# Angular invariants of piezoresistance on (001) and (111) surfaces

## What I want to show

I rotate a channel within the surface of a cubic crystal, and I let the applied stress rotate with it. Let $\pi_L$ be the response to stress along the channel and $\pi_T$ the response to in-plane stress across it. The claims are:

- on (001), $\pi_L+\pi_T=\pi_{11}+\pi_{12}$ for every channel direction, while each term separately may vary;
- on (111), $\pi_L$ and $\pi_T$ are each independent of the channel direction, with
$$\pi_L=\tfrac12(\pi_{11}+\pi_{12}+\pi_{44}),\qquad \pi_T=\tfrac16(\pi_{11}+5\pi_{12}-\pi_{44}).$$

## Premises and conventions

1. The film is homogeneous and has the full cubic symmetry $m\bar3m$. Its resistivity is that of the bulk crystal, with no contribution from confinement or surfaces. There is no magnetic field, so the resistivity tensor is symmetric. Without stress it is $\rho_0$ times the unit matrix.
2. The temperature is fixed, and I keep terms of first order in stress. Tensile stress is positive.
3. I write $\rho=\rho_0(I+\Delta)$, so $\Delta$ is the relative change of resistivity. Changes of length and cross-section are not part of it.
4. Components with indexes 1, 2, 3 refer to the cube axes. The shear coefficient is defined by $\Delta_{23}=\pi_{44}\sigma_{23}$, without a factor of 2.
5. The unit vectors $a$ (channel), $b=n\times a$ (across the channel, in the surface) and $n$ (surface normal) are orthonormal. The surface is free of traction, so $\sigma n=0$.

## Step 1: the cubic law in one line

A half-turn about cube axis 1 reverses the signs of the 12 and 13 components of a symmetric tensor and keeps the others. A half-turn about axis 2 reverses 12 and 23. Under these two operations the components 23, 13 and 12 have three different sign patterns, and all of them differ from the pattern of the diagonal components. A linear law that respects the symmetry therefore connects each shear component with itself, and diagonal components with diagonal components.

The threefold rotation about [111] permutes the axes cyclically, so the three shear coefficients are equal and the three diagonal rows have the same form. The mirror that exchanges axes 2 and 3 makes the responses of $\Delta_{11}$ to $\sigma_{22}$ and $\sigma_{33}$ equal. What remains is
$$\Delta_{11}=\pi_{11}\sigma_{11}+\pi_{12}(\sigma_{22}+\sigma_{33}),\qquad \Delta_{23}=\pi_{44}\sigma_{23},$$
and the cyclic copies. I define
$$D=\pi_{11}-\pi_{12}-\pi_{44}$$
and combine the lines into
$$\Delta_{ij}=\pi_{12}\,\delta_{ij}\,\mathrm{tr}\,\sigma+\pi_{44}\,\sigma_{ij}+D\,\delta_{ij}\,\sigma_{ii}\quad(\text{no sum}).\tag{1}$$
For $i=j=1$ the coefficient of $\sigma_{11}$ is $\pi_{12}+\pi_{44}+D=\pi_{11}$, as it must be. The first two terms of (1) keep their form in every rotated frame. The cube axes enter through $D$ alone.

## Step 2: what the channel measures

If the current density is $J\,a$, the field along the channel is
$$a\cdot E=J\,a^T\rho\,a=J\rho_0(1+a^T\Delta a).$$
If the contacts instead suppress the transverse field, the measured quantity is $1/(a^T\rho^{-1}a)$. Since $\rho^{-1}=\rho_0^{-1}(I-\Delta)$ to first order, this is again $\rho_0(1+a^T\Delta a)$. Both boundary conditions give the same first-order signal. From (1) it is
$$\Delta_a\equiv a^T\Delta a=\pi_{12}\,\mathrm{tr}\,\sigma+\pi_{44}\,a^T\sigma a+D\sum_i a_i^2\sigma_{ii}.\tag{2}$$

A stress that leaves the surface free of traction has the form
$$\sigma=\sigma_{aa}\,aa^T+\sigma_{bb}\,bb^T+\sigma_{ab}(ab^T+ba^T).$$
I insert the three parts into (2) one at a time.

- For $aa^T$, the trace is 1, $a^T\sigma a$ is 1 and $\sigma_{ii}=a_i^2$.
- For $bb^T$, the trace is 1, $a^T\sigma a$ is 0 and $\sigma_{ii}=b_i^2$.
- For $ab^T+ba^T$, the trace and $a^T\sigma a$ are both 0, and $\sigma_{ii}=2a_ib_i$.

Hence $\Delta_a=\pi_L\sigma_{aa}+\pi_T\sigma_{bb}+\pi_S\sigma_{ab}$ with
$$\pi_L=\pi_{12}+\pi_{44}+D\sum_i a_i^4,\tag{3}$$
$$\pi_T=\pi_{12}+D\sum_i a_i^2b_i^2,\qquad \pi_S=2D\sum_i a_i^3b_i.\tag{4}$$
The whole angular problem is now contained in three sums.

## Step 3: the sum rule for any surface

The three orthonormal vectors satisfy $a_i^2+b_i^2+n_i^2=1$ for each $i$, because the matrix with columns $a,b,n$ also has orthonormal rows. Therefore
$$\sum_i a_i^4+\sum_i a_i^2b_i^2=\sum_i a_i^2(1-n_i^2)=1-\sum_i a_i^2n_i^2.$$
I add (3) and (4) and use $2\pi_{12}+\pi_{44}+D=\pi_{11}+\pi_{12}$:
$$\pi_L+\pi_T=\pi_{11}+\pi_{12}-D\sum_i a_i^2n_i^2.\tag{5}$$
The sum is independent of direction when $\sum_i a_i^2n_i^2$ is the same for all $a$ in the surface. On (001) and (111) it is, as the next two steps show. On (110), with $a=(\cos\varphi,-\cos\varphi,\sqrt2\sin\varphi)/\sqrt2$, it equals $\tfrac12\cos^2\varphi$, so there the sum varies with direction unless $D=0$.

## Step 4: the (001) surface

Here $n=(0,0,1)$ and $a_3=0$, so $\sum_i a_i^2n_i^2=0$. Equation (5) gives the first claim:
$$\boxed{\pi_L+\pi_T=\pi_{11}+\pi_{12}}$$

To see the separate terms I set $a=(\cos\varphi,\sin\varphi,0)$ and $b=(-\sin\varphi,\cos\varphi,0)$. Then
$$\sum_i a_i^4=1-\tfrac12\sin^22\varphi,\qquad \sum_i a_i^2b_i^2=\tfrac12\sin^22\varphi,\qquad \sum_i a_i^3b_i=-\tfrac14\sin4\varphi,$$
and so
$$\pi_L=\pi_{11}-\tfrac D2\sin^22\varphi,\qquad \pi_T=\pi_{12}+\tfrac D2\sin^22\varphi,\qquad \pi_S=-\tfrac D2\sin4\varphi.$$
What $\pi_L$ loses on rotation, $\pi_T$ gains.

Two consequences follow. Under equal biaxial stress $\sigma_{aa}=\sigma_{bb}=\sigma$, with $\sigma_{ab}=0$, every channel on (001) changes by $(\pi_{11}+\pi_{12})\sigma$. Secondly, $\sum_i a_i^2b_i^2$ does not change when $a$ and $b$ are exchanged. Under one uniaxial stress $\sigma$, the changes of a channel along the stress and of a channel across it therefore also add to $(\pi_{11}+\pi_{12})\sigma$, whatever the stress direction in the surface.

## Step 5: the (111) surface

Now $n=(1,1,1)/\sqrt3$. The channel obeys two conditions:
$$a_1+a_2+a_3=0,\qquad a_1^2+a_2^2+a_3^2=1.$$
Squaring the first and subtracting the second gives
$$a_1a_2+a_2a_3+a_3a_1=-\tfrac12.$$
I square this as well. The cross terms combine to $2a_1a_2a_3(a_1+a_2+a_3)=0$, so
$$a_1^2a_2^2+a_2^2a_3^2+a_3^2a_1^2=\tfrac14.$$
The square of $\sum_i a_i^2=1$ then yields
$$\sum_i a_i^4=1-2\cdot\tfrac14=\tfrac12.\tag{6}$$
No angle is left. For the transverse sum I use $b_i^2=1-\tfrac13-a_i^2$:
$$\sum_i a_i^2b_i^2=\tfrac23-\tfrac12=\tfrac16.\tag{7}$$
For the shear sum I rotate $a$ about $n$ by an angle $\varphi$. Then $da/d\varphi=n\times a=b$, and the derivative of (6) is
$$4\sum_i a_i^3b_i=0.\tag{8}$$

Inserting (6) to (8) into (3) and (4) gives
$$\pi_L=\pi_{12}+\pi_{44}+\tfrac12(\pi_{11}-\pi_{12}-\pi_{44}),\qquad \pi_T=\pi_{12}+\tfrac16(\pi_{11}-\pi_{12}-\pi_{44}),$$
that is,
$$\boxed{\pi_L=\frac{\pi_{11}+\pi_{12}+\pi_{44}}2,\qquad \pi_T=\frac{\pi_{11}+5\pi_{12}-\pi_{44}}6,\qquad \pi_S=0}$$
Their sum is $(2\pi_{11}+4\pi_{12}+\pi_{44})/3$. Equation (5) gives the same value, since $\sum_i a_i^2n_i^2=\tfrac13$ turns it into $\pi_{11}+\pi_{12}-D/3$.

## Step 6: where the threefold axis still shows

The invariance concerns the signal along the channel. The field normal to the film behaves differently. For stress $\sigma$ along $a$ and current along $a$, the first two terms of (1) drop out of $n^T\Delta a$ because $n\cdot a=0$. To first order,
$$\frac{n\cdot E}{a\cdot E}=n^T\Delta a=\frac{D\sigma}{\sqrt3}\sum_i a_i^3.$$
I measure $\varphi$ from $[2\bar1\bar1]$, so that
$$a=\sqrt{\tfrac23}\left(\cos\varphi,\ \cos(\varphi-\tfrac{2\pi}3),\ \cos(\varphi+\tfrac{2\pi}3)\right).$$
Since $\sum_i a_i=0$, the cubic sum is $3a_1a_2a_3$. The product of the three cosines is $\tfrac14\cos3\varphi$, hence
$$\frac{n\cdot E}{a\cdot E}=\frac{\sqrt2}6\,D\sigma\cos3\varphi.$$
The crystal direction is thus visible in the normal field if $D\neq0$, although it has left $\Delta_a$.

## Step 7: a fixed stress and a rotated channel on (111)

In a bent wafer the stress stays fixed while channels point in different directions. Let the in-plane principal stresses be $\sigma_1$ along $u$ and $\sigma_2$ along $v=n\times u$, and let the channel make the angle $\theta$ with $u$. Then
$$\sigma_{aa}=\sigma_1\cos^2\theta+\sigma_2\sin^2\theta,\qquad \sigma_{bb}=\sigma_1\sin^2\theta+\sigma_2\cos^2\theta.$$
The shear stress $\sigma_{ab}$ does not matter because $\pi_S=0$. With $\sigma_m=(\sigma_1+\sigma_2)/2$ and $\sigma_d=(\sigma_1-\sigma_2)/2$,
$$\Delta_a(\theta)=(\pi_L+\pi_T)\,\sigma_m+(\pi_L-\pi_T)\,\sigma_d\cos2\theta.\tag{9}$$
The signal depends on the angle between channel and stress. It does not depend on how the pair is turned relative to the crystal.

## Step 8: what (111) readings can and cannot determine

By (9), every longitudinal reading under in-plane stress on (111) is a combination of the two numbers $\pi_L$ and $\pi_T$. Three coefficients cannot follow from two numbers. The change
$$(\pi_{11},\pi_{12},\pi_{44})\to(\pi_{11},\pi_{12},\pi_{44})+x\,(-3,1,2)$$
leaves both of them as they were. It shifts the (001) sum $\Sigma=\pi_{11}+\pi_{12}$ by $-2x$, so one reading of $\Sigma$ removes the ambiguity. With $\pi_L$ and $\pi_T$ taken on (111),
$$\pi_{44}=2\pi_L-\Sigma,\qquad \pi_{12}=\tfrac12(\pi_L+3\pi_T-\Sigma),\qquad \pi_{11}=\Sigma-\pi_{12}.$$

## Step 9: stress in a (111) film on a bent wafer

For the illustration I need $\sigma_1$ and $\sigma_2$. The wafer is bent to a cylinder with mid-plane radius $R_c$, and the film lies on the convex side. The mid-plane keeps its length, plane sections stay plane, and strain along the cylinder axis is held at zero. The film is unstrained before bending and follows the wafer surface. Its thickness is counted within the total thickness $t$, and I evaluate the strain at the top surface.

A layer at height $z$ above the mid-plane has arc length $(R_c+z)\,d\alpha$ instead of $R_c\,d\alpha$. At $z=t/2$ this gives
$$\varepsilon_1=\frac t{2R_c},\qquad \varepsilon_2=0.$$

Hooke's law for a cubic crystal has the form (1), with strain in place of $\Delta$ and with $S_{11},S_{12},S_{44}/2$ in place of $\pi_{11},\pi_{12},\pi_{44}$. The factor $\tfrac12$ arises because $S_{44}$ is defined for the engineering shear strain $2\varepsilon_{23}$. The sums (6) to (8) apply again:
$$S_L=\frac{2S_{11}+2S_{12}+S_{44}}4,\qquad S_T=\frac{2S_{11}+10S_{12}-S_{44}}{12}.$$
The vanishing shear sum separates normal and shear components within the plane. The in-plane shear strain is $\tfrac13(S_{11}-S_{12}+S_{44})$ times the shear stress, and this factor is positive for a stable crystal. Zero shear strain therefore means zero shear stress, so the bending direction and the cylinder axis are the principal directions.

The compliances follow from inverting the stiffness relations:
$$S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{44}=\frac1{C_{44}}.$$
I solve $\varepsilon_1=S_L\sigma_1+S_T\sigma_2$ together with $0=S_T\sigma_1+S_L\sigma_2$:
$$\sigma_1=\frac{S_L\,\varepsilon_1}{S_L^2-S_T^2},\qquad \sigma_2=-\frac{S_T}{S_L}\,\sigma_1.\tag{10}$$
These stresses are the same for every bending direction within (111).

## Numerical illustration: n-type Si (111) film

The wafer has a total thickness of 0.5 mm and is bent to a radius of 1 m. For Si I take the compiled values of Oses 2018: $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The piezoresistance coefficients of the n-type film are assumed model parameters: $\pi_{11}$ = −1.0 GPa⁻¹, $\pi_{12}$ = 0.5 GPa⁻¹ and $\pi_{44}$ = −0.15 GPa⁻¹.

The surface strain is 0.0250 %. Equation (10) gives $\sigma_1$ = 45.4 MPa along the bending direction and $\sigma_2$ = 11.9 MPa along the cylinder axis. The (111) invariants are $\pi_L$ = −0.325 GPa⁻¹ and $\pi_T$ = 0.275 GPa⁻¹. Equation (9) then yields:

| Angle θ between channel and bending direction | Relative change of resistivity |
|---|---|
| 0 | −1.15 % |
| π/4 | −0.143 % |
| π/2 | 0.861 % |

The resistivity falls for a channel along the bending direction and rises for one along the cylinder axis. Setting (9) to zero gives
$$\cos2\theta_0=-\frac{(\pi_L+\pi_T)\,\sigma_m}{(\pi_L-\pi_T)\,\sigma_d},$$
so the first-order change vanishes at $\theta_0$ = 49.1 degrees from the bending direction. Within the model, the table and this angle stay the same when the bending direction and the channels are turned together by any angle in the (111) surface.

On (001), $\pi_L$ rises with the channel angle $\varphi$ by as much as $\pi_T$ falls, while on (111) both coefficients stay constant. The plot shows them for stress that rotates with the channel, with $\pi_{11}$ = −1.0 GPa⁻¹, $\pi_{12}$ = 0.5 GPa⁻¹ and $\pi_{44}$ = −0.15 GPa⁻¹ held fixed. The angle $\varphi$ is measured from [100] on (001) and from $[2\bar1\bar1]$ on (111).

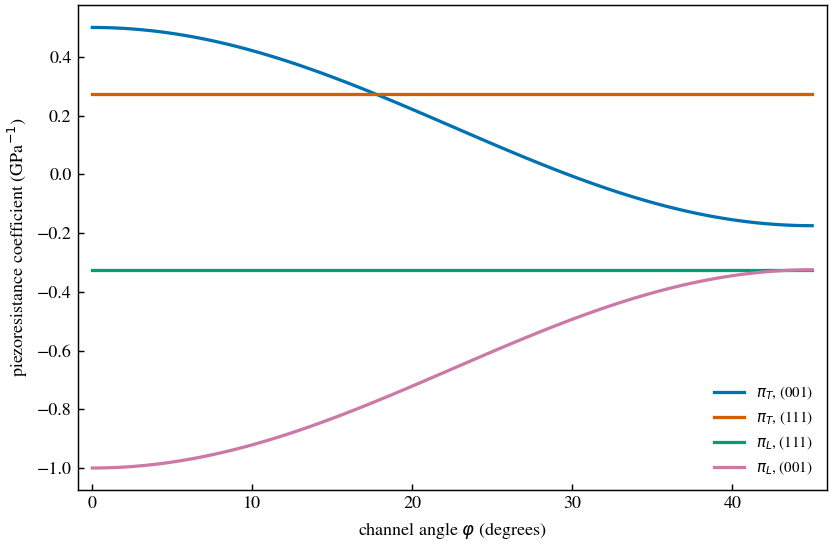

